# Reading a scaling figure: from two ratios to a sixth power

Some figures set simple properties of a family of systems above a response that depends on them. Read them by collecting ratios from the upper panels, then looking for those ratios as shifts between the lines below.

Here the family is a single electron bound to a fixed point nucleus of charge $Z = 1, 2, 3$, treated without relativity. The response is that of the contact coupling $a$ between electron and nuclear spin, which is proportional to the electron density at the nucleus. Its field-free value is $a_0$.

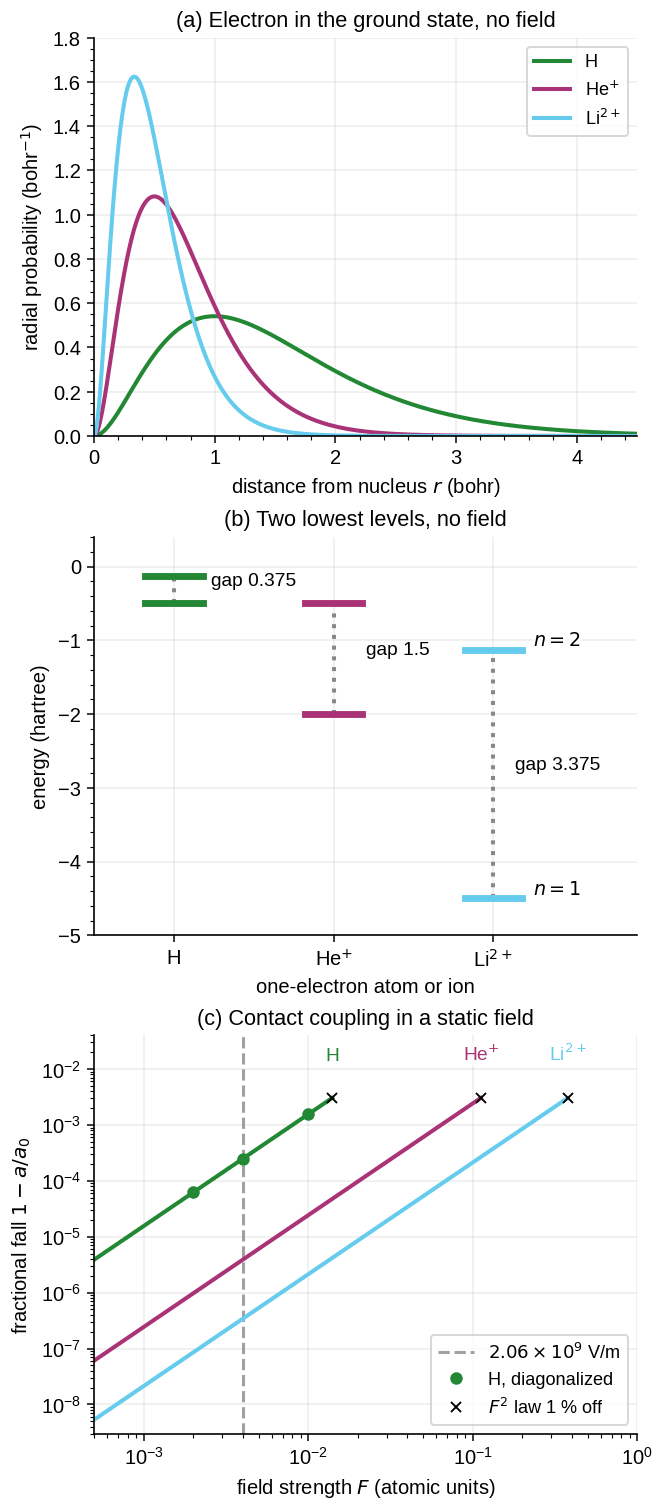

## Collect the ratios

**Panel (a) gives a length.** Compare the positions of the maxima, not their heights. From H to He⁺ the peak moves from 1 bohr to half that, so size scales as $1/Z$. A field $F$ acts on the electron through an energy of about $F \times$ size, which is therefore halved.

**Panel (b) gives a stiffness.** To distort the ground state, the field must mix in excited states, and a wider gap resists this. From H to He⁺ the gap grows fourfold, as $Z^2$. All the other level spacings grow by the same factor, so one gap can stand for them all.

Together, the mixed-in amplitude scales as

$$\frac{F \times \text{size}}{\text{gap}} \propto \frac{F}{Z^3},$$

a factor of 8 between H and He⁺ in the same field.

## Find them again in the response

**Panel (c), slope.** Follow the green line from $F = 10^{-3}$ to $10^{-2}$: one decade across, two decades up. The fall is quadratic. Reversing the field only mirrors the atom, which leaves the density at the nucleus unchanged, so no linear term can appear. The green points, from diagonalizing the full Hamiltonian in a finite basis, lie on this line.

**Panel (c), shifts.** A quadratic response turns the factor 8 into $8^2 = 64$. Test this on the dashed line: read its crossings with green and magenta, and divide. Then predict the light blue line. Its peak in (a) lies at a third of hydrogen's radius and its gap in (b) is nine times wider, so it should be shifted to the right by $3 \times 9 = 27$. Check that against the crosses on the green and light blue lines.

**Panel (c), crosses.** They mark where the $F^2$ law is 1 % off, extrapolated for H and scaled to the ions. Their fields differ widely; now compare their heights. Equal $F/Z^3$ means the same distortion, including the departure from the law. A field is "weak" or "strong" only relative to $Z^3$.

**What ratios leave open.** For H, squaring $F \times 1/0.375$ gives about $7F^2$. Read the green point at $F = 0.01$ and divide by $F^2$: the true coefficient is roughly twice as large. Scaling fixes the spacing of the lines; their absolute height needs the full calculation, which here neglects the slow escape of the electron in the field.